## Which time sets the current through a single oxide trap?

**Question.** A defect in a 6 nm Al₂O₃ film between metal plates takes an electron from the cathode after a mean time $t_c$ and gives it to the anode after a mean time $t_e$. It holds at most one extra electron, and nothing flows back. Do I add the rates $1/t_c$ and $1/t_e$ to get the current, or add the times? And what fraction of the time is the trap full?

---

**Answer.** Add the times:

$$I=\frac{q}{t_c+t_e},\qquad f=\frac{t_e}{t_c+t_e}.$$

Here $q>0$ is the elementary charge, $I$ is the magnitude of the mean current and $f$ is the occupied fraction. The time $t_c$ is counted while the trap is empty, $t_e$ while it is full.

### Smallest model: two states

Let the trap be empty or full, with constant rates $1/t_c$ for capture and $1/t_e$ for emission. The waiting times are then exponential with means $t_c$ and $t_e$. The probability $p$ of finding the trap full obeys

$$\frac{dp}{dt}=\frac{1-p}{t_c}-\frac{p}{t_e}.$$

For a trap that is empty at $t=0$, the solution is

$$p(t)=f\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{t_c t_e}{t_c+t_e}.$$

So the rates do add, but in $1/\tau$, which governs the approach to the steady state. The emission rate is $p/t_e$, and integrating it gives the mean number of electrons delivered to the anode by time $T$:

$$N(T)=\frac{T}{t_c+t_e}-\frac{t_c t_e}{(t_c+t_e)^2}\left(1-e^{-T/\tau}\right).$$

The second term stays bounded, so $qN(T)/T\to q/(t_c+t_e)$ as $T\to\infty$.

### Does the trap's position matter?

Take wide parallel plates at fixed voltage, a uniform film of thickness $d$ and a trap at distance $x$ from the cathode. By the Shockley–Ramo theorem, capture drives a charge $qx/d$ through the circuit and emission drives $q(1-x/d)$. In the steady state both events occur at the rate $1/(t_c+t_e)$, so

$$I=\frac{1}{t_c+t_e}\left[\frac{qx}{d}+q\left(1-\frac{x}{d}\right)\right]=\frac{q}{t_c+t_e}.$$

At given $t_c$ and $t_e$, the position cancels.

### Numbers

Assume $t_c$ = 2 ms, $t_e$ = 0.5 ms and $x$ = 2 nm. These are model parameters, not measured properties of Al₂O₃.

| Quantity | Value |
|---|---|
| Occupied fraction $f$ | 0.200 |
| Mean current $I$ | 6.41 × 10⁻¹⁷ A |
| Relaxation time $\tau$ | 0.400 ms |
| Circuit charge per capture | 0.333 $q$ |
| Circuit charge per emission | 0.667 $q$ |

Swapping the two times leaves the current unchanged but moves the occupied fraction to 0.800.

The current flattens towards $q/t_c$ when emission is fast and approaches $q/t_e$ when emission is slow, so the longer time sets it. The plot shows $I$ against $t_e$ with $t_c$ held at 2 ms. Where the two times are equal, the limiting lines cross and the current is half the value they give.

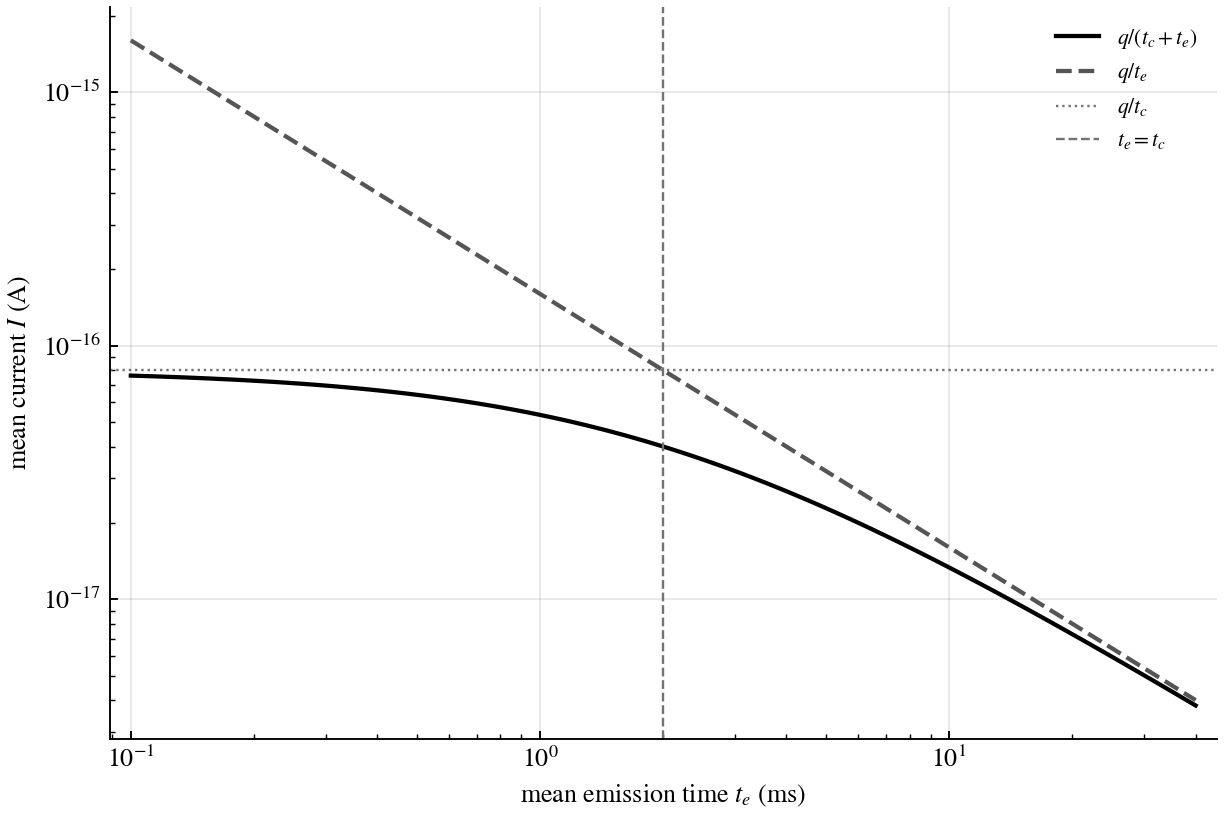

### Comparison with the general statement

The exponential waits are not needed for the averages. Let cycle $i$ consist of an empty wait $C_i$ and a full wait $E_i$, with independent, identically distributed cycles and finite positive means $t_c$ and $t_e$. After $n$ cycles, the law of large numbers gives, with probability one,

$$\frac{nq}{\sum_{i=1}^n(C_i+E_i)}\to\frac{q}{t_c+t_e},\qquad
\frac{\sum_{i=1}^n E_i}{\sum_{i=1}^n(C_i+E_i)}\to\frac{t_e}{t_c+t_e}.$$

These are the two-state results. One electron crosses per cycle, and a cycle lasts $t_c+t_e$ on average.